Take a clean two-dimensional electron gas at zero temperature, a distance $d=5$ from a metal gate (lengths in effective Bohr radii $a^*$). For wavevectors $q$ well below the Fermi wavevector, the random-phase approximation (RPA) gives the plasmon frequency

$$\omega^2=v_F^2q^2\,\frac{(1+F)^2}{1+2F}\simeq v_F^2q^2\left(\frac F2+\frac34\right),\qquad F=\frac2q\left(1-e^{-2qd}\right)\gg1,$$

with $v_F$ the Fermi velocity. Three shortcuts then err, to leading order, by:

- **classical fluid** (drops the $\tfrac34$): $3/(4F)$
- **linear law** (freezes $F$ at $4d$): $qd/2$, for $qd\ll1$
- **no gate** (sets $F=2/q$): $e^{-2qd}/2$, for $e^{-2qd}\ll1$

Equating neighbours gives the handovers. With $F\simeq4d$, the first is at $q_1=3/(8d^2)=0.015$. With $F\simeq2/q$, the second solves $3q/4=e^{-2qd}$, so $q_2\approx0.19$.

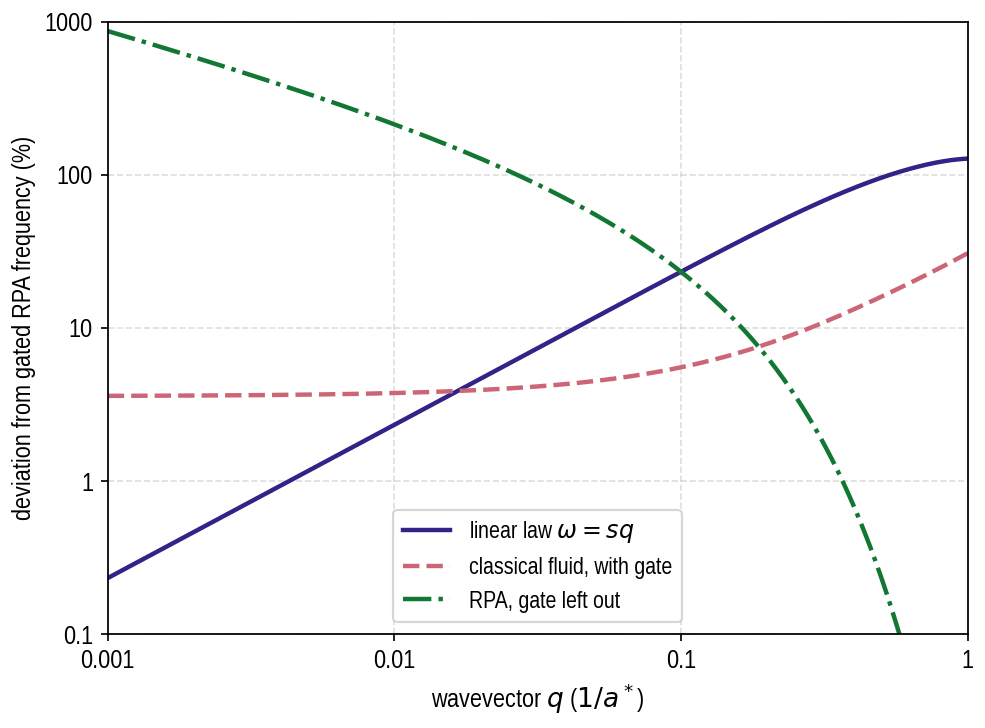

Follow the lowest curve from left to right: it changes identity twice. Multiply $q$ at the first change by $d^2$; the product should lie near $3/8$, and the small excess comes from the dropped higher orders. The second change tests $q_2$. The solid and green curves also cross, but the dashed curve runs beneath that point, so no handover happens there. Density has cancelled from both estimates: the gate distance alone sets where the classical fluid wins.